\section*{Question}

A model dimerised carbon chain has six atoms with one $\pi$ orbital each, rigid bonds and noninteracting electrons; occupations refer to one spin direction. Its one-electron Hamiltonian $H_0$ has zero site energies and hopping elements $-J_1,-J_2,-J_1,-J_2,-J_1$, with assumed values $J_1=3$ eV and $J_2=2$ eV. The chain is in grand-canonical equilibrium at zero chemical potential and $T=300$ K. At $t_0=0$ a gate suddenly raises the energy of end atom 1 by $V=0.2$ eV, so that $H=H_0+V|1\rangle\langle1|$.

Predict by reasoning, then calculate, how the occupation change $\delta n$ of that atom at $t_1=0.05$ fs responds when (a) $V$ becomes $-2V$; (b) $J_2$ becomes zero; (c) $J_1$ and $J_2$ are exchanged; (d) $T$ is raised to $10000$ K; (e) the imaginary track of the time contour is omitted.

\section*{Solution}

\subsection*{1. The contour result}

Set $\hbar=1$, $\beta=1/k_BT$ and $f(E)=1/(e^{\beta E}+1)$. The Konstantinov--Perel contour runs from $0$ to $\infty$, back, and down to $-i\beta$. For $G(z,z')=-i\langle\mathcal T c_1(z)c_1^\dagger(z')\rangle$, cyclicity of the trace gives the Kubo--Martin--Schwinger (KMS) condition $G(0,z')=-G(-i\beta,z')$, where $0$ is the contour's start. For a free level it selects
\begin{equation}
g_E(z,z')=-i\,e^{-iE(z-z')}\,[\theta(z,z')-f(E)],
\end{equation}
with $\theta$ the contour step function. Atoms 2 to 6 form a bath with levels $\varepsilon_k$ and real couplings $v_k$ to atom 1, so the self-energy is $\Sigma=\sum_kv_k^2g_{\varepsilon_k}$. On the imaginary track $G^M=\sum_aw_ag_{E_a}$, where $H_0$ has levels $E_a$, eigenvectors $\psi_a$ and weights $w_a=|\psi_a(1)|^2$.

Let $\rceil$ denote the arguments $(t,-i\tau)$ and $\lceil$ the arguments $(-i\tau,t)$; a dot means $\int_0^\infty dt$ and a star $-i\int_0^\beta d\tau$. The Langreth rules give
\begin{align}
(i\partial_t-V)G^<&=\Sigma^R\cdot G^<+\Sigma^<\cdot G^A+\Sigma^\rceil\star G^\lceil,\\
(-i\partial_{t'}-V)G^\lceil&=G^\lceil\cdot\Sigma^A+G^M\star\Sigma^\lceil .
\end{align}
The second equation is solved by $G^\lceil(\tau,t')=-iG^M(\tau,0)G^A(0,t')+[G^M\star\Sigma^\lceil\cdot G^A](\tau,t')$. KMS supplies the initial value of the first, $G^<(0,t')=-G^\lceil(\beta,t')$. Integrating with $G^R$ yields
\begin{equation}\label{eq:kp}
\begin{split}
G^<(t,t')={}&G^R(t,0)G^<(0,0)G^A(0,t')\\
&+\bigl[G^R\cdot(\Sigma^<+\Sigma^\rceil\star G^M\star\Sigma^\lceil)\cdot G^A\bigr](t,t')\\
&+iG^R(t,0)\,[G^M\star\Sigma^\lceil\cdot G^A](0,t')\\
&-i\,[G^R\cdot\Sigma^\rceil\star G^M](t,0)\,G^A(0,t').
\end{split}
\end{equation}

The $\tau$ integrals produce first and second divided differences of $f$. With $\psi_a(k)=v_k\psi_a(1)/(E_a-\varepsilon_k)$ and completeness, these sum to elements of $\rho=f(H_0)$:
\begin{align}
[G^M\star\Sigma^\lceil](0,t')&=i\sum_kv_k\rho_{1k}e^{i\varepsilon_kt'},\\
[\Sigma^\rceil\star G^M\star\Sigma^\lceil](t,t')&=i\sum_{kl}v_kv_l\,[\rho_{kl}-f(\varepsilon_k)\delta_{kl}]\,e^{-i\varepsilon_kt+i\varepsilon_lt'}.
\end{align}
The amplitudes $u_1=iG^R(t,0)$ and $u_k=v_k\int_0^tG^R(t,s)e^{-i\varepsilon_ks}ds$ form the first row of $e^{-iHt}$. The first line of \eqref{eq:kp} therefore supplies $\rho_{11}$, the second the bath block, and the cross terms $\rho_{1k}$ and $\rho_{k1}$:
\begin{equation}\label{eq:full}
G^<(t,t')=i\langle1|e^{-iHt}\rho\,e^{iHt'}|1\rangle,\qquad n(t)=-iG^<(t,t).
\end{equation}
For $V=0$ this is $i\sum_aw_af(E_a)e^{-iE_a(t-t')}$: it is invariant under time translation and gives the equilibrium occupation.

\subsection*{2. Early response}

In $\rho=\frac12-\frac12\tanh(\beta H_0/2)$ the second term links odd atoms to even ones. Hence $n(0)=\frac12$ and, in the site basis, $\delta n=2\sum_{m<j}\rho_{mj}\,\mathrm{Re}(u_mu_j^*)$. This is even in $t$ because $H$ and $\rho$ are real. Now $u_j=O(t^{j-1})$, with
\begin{equation}\label{eq:u}
\begin{gathered}
u_1=1-iVt+\dots,\qquad u_2=iJ_1t+\tfrac12J_1Vt^2+\dots,\\
u_3=-\tfrac12J_1J_2t^2+\tfrac i6J_1J_2Vt^3+\dots
\end{gathered}
\end{equation}
The leading response thus comes from $\rho_{12}$, that is, from the cross terms:
\begin{equation}\label{eq:early}
\delta n=-KVt^2+O(t^4),\qquad K=J_1\rho_{12}=\tfrac12\sum_aw_aE_a\tanh\frac{\beta E_a}{2}>0.
\end{equation}
Raising the level depletes the atom.

The weights have moments $\sum_aw_aE_a^2=J_1^2$ and $\sum_aw_aE_a^4=J_1^2(J_1^2+J_2^2)$. H\"older's inequality bounds $K$ from below. Jensen's bounds it from above, since $E\tanh(\beta E/2)$ is concave in $E^2$:
\begin{equation}\label{eq:bounds}
\frac{J_1^2}{2\sqrt{J_1^2+J_2^2}}\tanh\frac{\beta E_{\min}}2\le K\le\frac{J_1}2\tanh\frac{\beta J_1}2 .
\end{equation}
Here $E_{\min}$ is the smallest $|E_a|$. For the reference chain it is $1.78$ eV, and $K$ lies between $1.25$ and $1.50$ eV.

\subsection*{3. Predictions at leading order}

(a) $K$ belongs to the initial state and is independent of $V$. The depletion becomes an accumulation twice as large.

(b) Atom 1 now belongs to an isolated dimer, which attains the upper bound in \eqref{eq:bounds}. The depletion grows, by a factor of at most $1.20$.

(c) The chain now ends in a weak bond, and the bounds become $0.555$ and $1$ eV, both below the reference interval. The depletion shrinks by a factor between $0.37$ and $0.80$.

(d) Heating reduces every term of $K$, but each thermal factor stays at least $\tanh(\beta E_{\min}/2)=0.775$ in magnitude. The depletion shrinks by a factor between this value and 1.

(e) Dropping the mixed self-energies from \eqref{eq:kp}, with $G^<(0,0)=i/2$ retained, replaces $\rho$ by $\rho^B$: a half-filled atom uncorrelated with a bath in its own equilibrium. Since $\rho^B_{12}=0$, the $t^2$ term vanishes. The pair $(2,3)$ in \eqref{eq:u} leads:
\begin{equation}\label{eq:unc}
\delta n=-\tfrac16VJ_1^2J_2\,\rho^B_{23}\,t^4+O(t^6).
\end{equation}
The argument for $K$, applied to the bath, makes $\rho^B_{23}$ positive; its value is $0.304$. The sign survives, but the depletion at $t_1$ falls to $0.37$ percent of the reference.

\subsection*{4. Calculation}

The leading values follow from \eqref{eq:early} or \eqref{eq:unc}, with $t$ replaced by $t_1/\hbar$. The full values follow from \eqref{eq:full}, with $\rho^B$ in case (e). The last column divides each full value by the reference.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Case & $K$ (eV) & $10^4\delta n$, leading & $10^4\delta n$, full & Ratio\\
\hline
Reference & $1.414$ & $-16.317$ & $-16.020$ & $1$\\
(a) gate $-2V$ & $1.414$ & $32.634$ & $32.039$ & $-2.000$\\
(b) $J_2=0$ & $1.500$ & $-17.311$ & $-17.013$ & $1.062$\\
(c) bonds exchanged & $0.734$ & $-8.470$ & $-8.383$ & $0.523$\\
(d) heated & $1.294$ & $-14.939$ & $-14.664$ & $0.915$\\
(e) no imaginary track & $0$ & $-0.061$ & $-0.060$ & $0.0037$\\
\hline
\end{tabular}
\end{center}

Every sign is as predicted, and the ratios for (b), (c) and (d) lie within their predicted intervals. The largest deviation of a leading value from its full value is $1.9$ percent.

The depletion $-\delta n$ is plotted against time on logarithmic axes for the reference and for case (e), each with its leading term, at $J_1=3$ eV, $J_2=2$ eV, $V=0.2$ eV and $T=300$ K. Omitting the imaginary track changes the early slope from 2 to 4, so the shorter the time, the larger the share of the response that is lost. The leading terms follow the full results closely at $t_1$ and overestimate the depletion at later times.

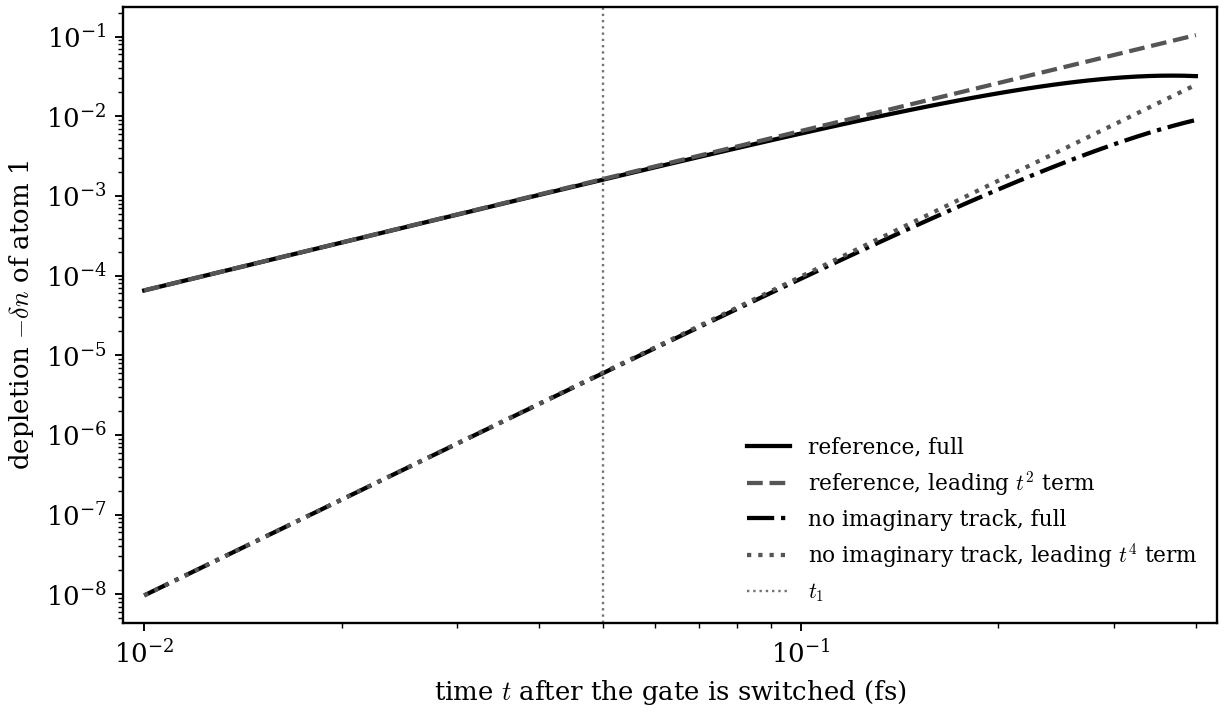

